Lecturer: Your result, that impurities put no states at the Fermi level of a d-wave superconductor, is wrong. Give me your premises, then the wrong attempt.

Student: One wide band, a circular Fermi surface, a constant normal density of states N₀ per site and spin, and the gap Δ(φ) = Δ₀ cos 2φ, with Δ₀ the amplitude in the doped sample. A fraction n of the sites carries nonmagnetic point scatterers of potential U, treated in the self-consistent t-matrix approximation. I define Γ = n/(πN₀) and c = 1/(πN₀U). Matsubara frequencies ω > 0 are energies, ⟨…⟩ averages over φ, and τ₁, τ₃ are Pauli matrices in Nambu space.

With band energy ξ, the propagator is (iω̃ − ξτ₃ − Δ̃τ₁)⁻¹, where ω̃ > 0. Summed over momenta it gives −πN₀(ig + fτ₁), with

g = ⟨ω̃/E⟩, f = ⟨Δ̃/E⟩, E = √(ω̃² + Δ̃²). (1)

The self-energy is

Σ = Γ(cτ₃ + ig + fτ₁)⁻¹ = Γ(cτ₃ − ig + fτ₁)/D, D = c² + g² + f².

Its τ₃ part shifts ξ and drops out of the sum, leaving

ω̃ = ω + Γg/D, Δ̃(φ) = Δ(φ) + Γf/D. (2)

As ω → 0, ω̃ becomes the impurity bandwidth γ, and g becomes the residual density of states N(0)/N₀.

Lecturer: That much holds. How did you solve (2)?

Student: For an s-wave gap the solution is ω̃ = Zω, Δ̃ = ZΔ, with Z = 1 + Γ/[(1 + c²)√(ω² + Δ²)]. So I again scaled gap and frequency alike:

Δ̃(φ) = (ω̃/ω)Δ(φ). (3, wrong)

The factor cancels from g, so g = G(ω/Δ₀), where

G(x) = ⟨x/√(x² + cos² 2φ)⟩ = (2/π) x K(m)/√(1 + x²), m = 1/(1 + x²). (4)

K is the complete elliptic integral of the first kind with parameter m. Near m = 1 it approaches ln(4/√(1 − m)), so G ≈ (2x/π) ln(4/x) for x ≪ 1. This vanishes as x → 0, giving my wrong answer: N(0) = 0 for every Γ and c. But isn't that just Anderson's theorem?

Lecturer: That theorem assumes an isotropic gap. The symptom is that the impurities have vanished from g although your gap changes sign. Look at the off-diagonal self-energy you have implied:

Δ̃ − Δ = (ω̃/ω − 1)Δ₀ cos 2φ.

It depends on direction, whereas Γf/D in (2) is the same for every φ. To agree, both must vanish, which requires ω̃ = ω and hence Γ = 0.

The faulty line is (3). A rotation by π/2 reverses Δ and leaves Δ² unchanged, so Δ̃ = Δ gives f = 0 and satisfies the second equation of (2). The mended line is

Δ̃(φ) = Δ(φ). (5)

Student: That is one solution. Couldn't self-consistency generate a constant shift, Δ̃ = Δ + s?

Lecturer: Suppose s > 0 and pair directions of opposite Δ. The positive one has the larger E, so ⟨Δ/E⟩ < 0, and (1) gives f/g < s/ω̃. But (2) gives f/g = s/(ω̃ − ω) > s/ω̃, a contradiction. Negative s fails likewise.

So the frequency is renormalised against an unchanged gap, and g = G(ω̃/Δ₀). At ω → 0,

γ = Γg/(c² + g²), g = N(0)/N₀ = G(γ/Δ₀). (6)

For γ ≪ Δ₀ this means g ≈ (2γ/(πΔ₀)) ln(4Δ₀/γ).

Student: For c ≠ 0, γ = 0 solves (6) too. That is my answer again.

Lecturer: It cannot be reached from ω > 0. Equation (2) requires Γg/(ω̃D) = 1 − ω/ω̃ < 1, while g/(ω̃D) diverges as ω̃ → 0. Thus ω̃ stays away from zero, and we take the positive root.

In the unitary limit, c = 0, equation (6) reads γg = Γ. For γ ≪ Δ₀,

γ² ln(4Δ₀/γ) = πΓΔ₀/2, N(0)/N₀ = Γ/γ. (7)

In the Born limit, |c| ≫ 1, it reads γ = Γ_B g with Γ_B = Γ/c². Cancelling γ, again for γ ≪ Δ₀,

γ = 4Δ₀ exp(−πΔ₀/(2Γ_B)), N(0)/N₀ = γ/Γ_B. (8)

Student: That is exponentially small at weak scattering. How much does my slip cost in Ti-doped Sr₂RuO₄?

Lecturer: Take our band and gap as an assumed model of it, so the numbers are the model's. Assume Δ₀ = 0.3 meV, N₀ = 2 per eV, site and spin, and unitary Ti scatterers on 0.01 % of the Ru sites. Then Γ = 0.0159 meV, and (7) gives γ = 0.0483 meV and N(0)/N₀ = 0.329. The full function (4) gives N(0)/N₀ = 0.329, within one percent of that.

Now compare Born scatterers at equal normal-state damping. With g = 1 and f = 0 that damping is Γ/(1 + c²), so we set Γ_B = 0.0159 meV. Then (8) gives γ = 1.7 × 10⁻¹³ meV and N(0)/N₀ = 1.0 × 10⁻¹¹.

Student: So in both limits my zero misses the whole residual density of states.

Lecturer: Yes. For the Born scatterers the error is 1.0 × 10⁻¹¹ of the normal density of states. For the unitary Ti of the model it is 33 % of it.

Look at the plot below, where I have drawn N(0)/N₀ in both limits against the normal-state damping in units of Δ₀, with our model marked at 0.053. The unitary curve rises steeply from your zero, and (7) follows the result from the full function (4) at weak damping but overshoots it as the damping grows. The Born curve (8) is positive too, but at our damping you cannot tell it from zero on this scale, and it lifts off only at much stronger scattering.

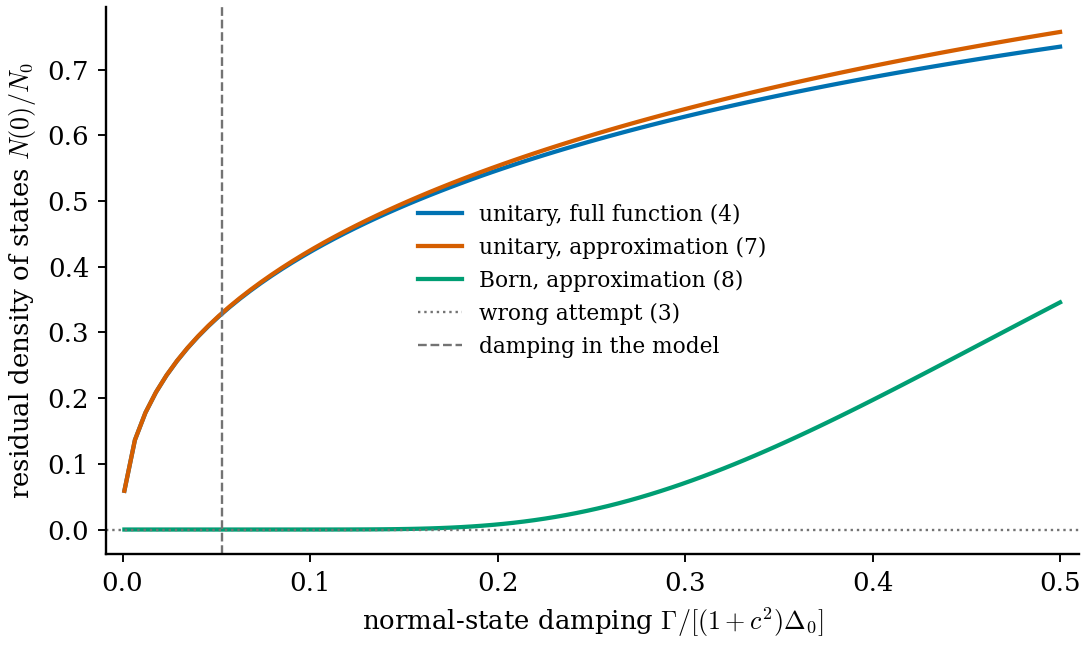

